Dear colleague,

In a collisionless sheath, thermal motion gives ion paths a small sideways slope, which can carry ions to a vertical trench wall. The seven problems below turn that statement into a dose.

**Conventions.** The trench is infinitely long in $y$, has width $w$, and its walls stand at $x=0$ and $x=w$. Depth $z$ is counted downward from the mouth. During the voltage plateau the wafer and the trench walls sit at one potential, a voltage $\Phi>0$ below the plasma. The sheath has thickness $S\gg w$. Ions carry charge $+e$ and have mass $M$ and temperature $T_i$. They cross the sheath without collisions. Flux means ions per unit area of the receiving surface per unit time, and $\Gamma_0$ is the flux onto the flat top surface. Since $w\ll S$, the same $\Gamma_0$ enters uniformly through the mouth.

## Problem 1. How steep are the ion paths at the mouth?

At the sheath edge the sideways velocity $v_x$ is Maxwellian at $T_i$ and independent of the downward velocity. The downward kinetic energy there is much smaller than $e\Phi$, and the sheath edge moves slowly compared with the final ion speed. Find the distribution of the slope $s=v_x/u$ at the mouth, where $u$ is the downward speed.

**Solution.** Above a flat surface the sheath field points along $z$. It exerts no sideways force, so $v_x$ is conserved. Under the stated premises the fall through $\Phi$ gives every ion the downward speed
$$u=\sqrt{2e\Phi/M}.$$
A flux counts ions in proportion to their downward velocity. Since $v_x$ is independent of that velocity, the counting leaves the Maxwellian in $v_x$ unchanged. Its variance is $kT_i/M$, and division by $u^2$ gives the variance of $s$:
$$q^2=\frac{kT_i/M}{2e\Phi/M}=\frac{kT_i}{2e\Phi},\qquad g(s)=\frac{1}{\sqrt{2\pi}\,q}\,e^{-s^2/(2q^2)}.$$
The condition $kT_i\ll e\Phi$ makes $q\ll1$, so $q$ is also the root-mean-square angle in radians, measured in the $xz$ plane. The mass has cancelled. Singly charged ions PH$_n^+$ with different $n$ therefore share one $q$ if they share one $T_i$.

## Problem 2. How much does the field at the mouth bend the paths?

The sheath field bulges into the trench opening and pushes ions toward the walls. Take a collisionless Child sheath, in which ions start from rest at an edge without field and no electrons are present. Neglect space charge within a few widths of the mouth. Find the largest slope that this bulge adds.

**Solution.** At distance $\xi$ from the sheath edge, the potential drop in a Child sheath is $\Phi(\xi/S)^{4/3}$. Its derivative at $\xi=S$ is the field at the flat surface:
$$E=\frac{4\Phi}{3S}.$$
Let $X$ be the distance from the midplane of the trench. Draw a box between the midplane and the plane at $X$. Its top lies many widths above the mouth but still well within $S$, and its bottom lies many widths below the mouth.

Apply Gauss's law per unit length in $y$:

- The flux entering through the top is $EX$.
- The midplane carries no flux, by symmetry.
- The bottom carries none in the limit of great depth, because a charge-free field between walls at one potential decays at least as fast as $e^{-\pi z/w}$.

With no charge in the box, all the flux leaves through the side:
$$\int E_X\,dz=EX.$$
To first order, evaluate the push along the undisturbed vertical path at speed $u$. The sideways momentum gained is $eEX/u$. Division by $Mu$, with $Mu^2=2e\Phi$, gives the added slope $EX/(2\Phi)$. It is largest next to the wall, where $X=w/2$:
$$\kappa=\frac{wE}{4\Phi}=\frac{w}{3S}.$$
Straight paths inside the trench thus require $\kappa\ll q$, or $S\gg w/(3q)$. Because $q\ll1$, this is a stronger demand than $S\gg w$.

## Problem 3. What flux reaches the wall at depth $z$?

Let $\kappa\ll q$, so that paths inside the trench are straight. Find the flux $\Gamma_w(z)$ onto the wall at $x=w$, counting first impacts.

**Solution.** Take the ions with slopes between $s$ and $s+ds$, where $s>0$. Those that strike the wall at depth $z$ entered the mouth at
$$x_0=w-sz.$$
The entry point must lie in the opening, $x_0\ge0$, hence $s\le w/z$. Steeper sideways paths would have to come through the solid beside the opening.

A wall strip of height $dz$ collects the ions that entered through a mouth strip of width $s\,dz$. Their number per unit time and unit length in $y$ is $\Gamma_0\,g(s)\,ds\,s\,dz$. Divide by $dz$ and sum over the allowed slopes:
$$\frac{\Gamma_w(z)}{\Gamma_0}=\int_0^{w/z}s\,g(s)\,ds.$$
The integrand is the derivative of $-q^2g(s)$, so
$$\boxed{\;\frac{\Gamma_w(z)}{\Gamma_0}=\frac{q}{\sqrt{2\pi}}\left[1-\exp\!\left(-\frac{w^2}{2q^2z^2}\right)\right],\qquad q=\sqrt{\frac{kT_i}{2e\Phi}}\;}$$
By symmetry the wall at $x=0$ receives the same flux.

Two limits follow. For $z\ll w/q$ the exponential vanishes and the flux ratio is $q/\sqrt{2\pi}$, independent of both depth and width. For $z\gg w/q$, expansion of the exponential gives
$$\frac{\Gamma_w}{\Gamma_0}\to\frac{w^2}{2\sqrt{2\pi}\,q\,z^2}.$$
The depth $w/q$ separates uniform doping from the inverse-square tail. The flux falls to half its shallow value where the exponential equals $1/2$:
$$z_{1/2}=\frac{w}{q\sqrt{2\ln2}}.$$

The plot below shows the boxed flux, divided by its shallow value $q\Gamma_0/\sqrt{2\pi}$, against depth in units of $w/q$, together with its two limits. In these units one curve serves every width $w$ and every slope spread $q\ll1$. It follows the shallow limit near the mouth, has dropped to half at $z_{1/2}$, and merges with the inverse-square tail at great depth.

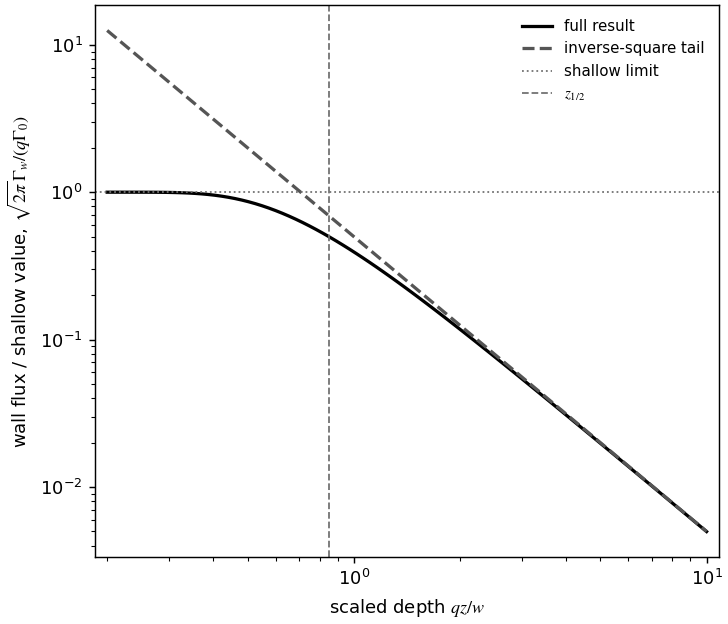

## Problem 4. What does the mouth field change in the wall flux?

Keep $\kappa$ to first order and find the wall flux for $w\ll z\ll w/q$.

**Solution.** In this range an ion with slope of order $q$ that strikes the wall entered within a distance of order $qz\ll w$ from it. To leading order each such ion has therefore received the full added slope $\kappa$. Since $z\gg w$, the push may be treated as sudden at the mouth. The slope inside is $s+\kappa$, and the ion moves toward the wall if $s>-\kappa$. The upper limit $w/z\gg q$ may be replaced by infinity:
$$\frac{\Gamma_w}{\Gamma_0}=\int_{-\kappa}^{\infty}(s+\kappa)\,g(s)\,ds.$$
The derivative with respect to $\kappa$ has no contribution from the lower limit, where the integrand is zero. At $\kappa=0$ the derivative is $\int_0^\infty g\,ds=1/2$. Hence
$$\frac{\Gamma_w}{\Gamma_0}=\frac{q}{\sqrt{2\pi}}+\frac{\kappa}{2}+O(\kappa^2/q),$$
and the relative increase of the wall flux is, to first order,
$$\delta=\sqrt{\frac{\pi}{2}}\,\frac{\kappa}{q}.$$

## Problem 5. Do the walls and the floor account for every ion?

Return to straight paths. For a trench of depth $H$, find the fractions of the entering ions that first strike the two walls and the floor.

**Solution.** Define
$$\beta=\frac{w}{\sqrt2\,qH}.$$
Integrate the boxed flux over depth, double it for two walls and divide by the entering rate $w\Gamma_0$. Integration by parts, followed by the substitution $t=w/(\sqrt2\,qz)$, gives
$$F_{\rm walls}=\frac{2}{w}\int_0^H\frac{\Gamma_w}{\Gamma_0}\,dz=\operatorname{erfc}\beta+\frac{1-e^{-\beta^2}}{\sqrt\pi\,\beta}.$$
The floor provides a separate count. An ion that lands at $x$ on the floor entered at $x-sH$, which must lie between $0$ and $w$. The local floor flux is thus
$$\frac{\Gamma_f(x)}{\Gamma_0}=\int_{(x-w)/H}^{x/H}g(s)\,ds=\frac12\left[\operatorname{erf}\frac{x}{\sqrt2\,qH}+\operatorname{erf}\frac{w-x}{\sqrt2\,qH}\right].$$
The two terms have equal averages over $x$, and the average is
$$F_{\rm floor}=\int_0^1\operatorname{erf}(\beta t)\,dt=\operatorname{erf}\beta-\frac{1-e^{-\beta^2}}{\sqrt\pi\,\beta}.$$
The sum $F_{\rm walls}+F_{\rm floor}$ equals 1, so no ion is lost or counted twice.

## Problem 6. What becomes of the ratio over a train of pulses, and how hard do the ions hit?

Let $D_0$ be the top dose, the time integral of $\Gamma_0$, and let $D_w$ be the incident wall dose. Relate the two doses. Then find the mean kinetic energy of motion normal to the wall for $z\ll w/q$.

**Solution.** As the sheath expands during a pulse, $\Gamma_0$ changes with time. The boxed ratio contains neither $\Gamma_0$ nor $S$. With constant $\Phi$ and $T_i$ it comes out of the time integral:
$$\frac{D_w(z)}{D_0}=\frac{\Gamma_w(z)}{\Gamma_0}.$$
The same factor applies to each pulse and hence to their sum. If $\Phi$ drifts slowly enough for each ion to cross at one voltage, the shallow ratio becomes $\langle q\rangle/\sqrt{2\pi}$, with the average weighted by $\Gamma_0(t)$.

The energy of motion normal to the wall is $\tfrac12Mv_x^2=e\Phi s^2$. Wall impacts are weighted by $s\,g(s)$, so
$$\langle\varepsilon_\perp\rangle=e\Phi\,\frac{\int_0^\infty s^3g\,ds}{\int_0^\infty s\,g\,ds}=2q^2e\Phi=kT_i.$$
The sheath voltage has dropped out: the ions strike the wall at grazing incidence, and their mean normal energy is thermal. You should therefore keep incident dose and retained dose apart. If a fraction $\eta\le1$ of the ions stays at first impact, the dose retained at first impact is $\eta D_w$, and $D_w$ is its upper bound.

## Problem 7. What dose does your trench wall receive?

A power-device trench of width 2 µm is doped from a PH$_3$ plasma at 5000 V. The remaining inputs are assumed parameters of a model system:

| Assumed quantity | Value |
|---|---|
| Trench depth $H$ | 20 µm |
| Ion thermal energy $kT_i$ | 0.05 eV |
| Smallest plateau sheath thickness $S$ | 10 mm |
| Top phosphorus dose $D_0$ | 1 × 10¹⁵ cm$^{-2}$ |

The phosphorus arrives as singly charged PH$_n^+$ ions, one phosphorus atom each, with a common $T_i$. Deposition from neutral gas is left out. Find the incident wall dose at the bottom of the trench, check the premise of straight paths, and find the ion temperature that would raise the shallow ratio to 0.01.

**Solution.** First, the slope spread:
$$q=\sqrt{\frac{kT_i}{2e\Phi}},$$
which is 0.00224, or 2.24 mrad. The separating depth $w/q$ is 894 µm, and the half-flux depth $z_{1/2}$ is 760 µm. Both exceed the trench depth. At $z=H$ the bracket in the boxed formula differs from one by less than one part in a million, so the wall is uniformly dosed from mouth to floor within this model.

Second, the dose. The ratio $D_w/D_0$ is 8.92 × 10⁻⁴, less than one part in a thousand. The incident phosphorus dose on each wall is
$$D_w=\frac{q}{\sqrt{2\pi}}\,D_0,$$
which is 8.92 × 10¹¹ cm$^{-2}$. The two walls together intercept 1.78 percent of the ions that enter, and the floor receives the other 98.2 percent.

Third, the paths. The mouth field adds a slope of at most $\kappa=w/(3S)$, which is 6.67 × 10⁻⁵. By Problem 4 this raises the wall flux by 3.74 percent at depths between $w$ and $w/q$ and well away from both. Since $\kappa$ varies as $1/S$, the increase shrinks as the sheath expands.

Fourth, the temperature. Set the shallow ratio $q/\sqrt{2\pi}$ equal to $r$ and solve:
$$kT_i=4\pi r^2e\Phi.$$
For a ratio $r$ of 0.01 this requires 6.28 eV. The wall dose grows as the square root of the ion temperature, so a tenfold gain in dose costs a hundredfold rise in $T_i$ at fixed voltage. At fixed $T_i$ and fixed top dose, the same gain would require a hundredfold lower $\Phi$, as long as $kT_i\ll e\Phi$, $z\ll w/q$ and $\kappa\ll q$ still hold.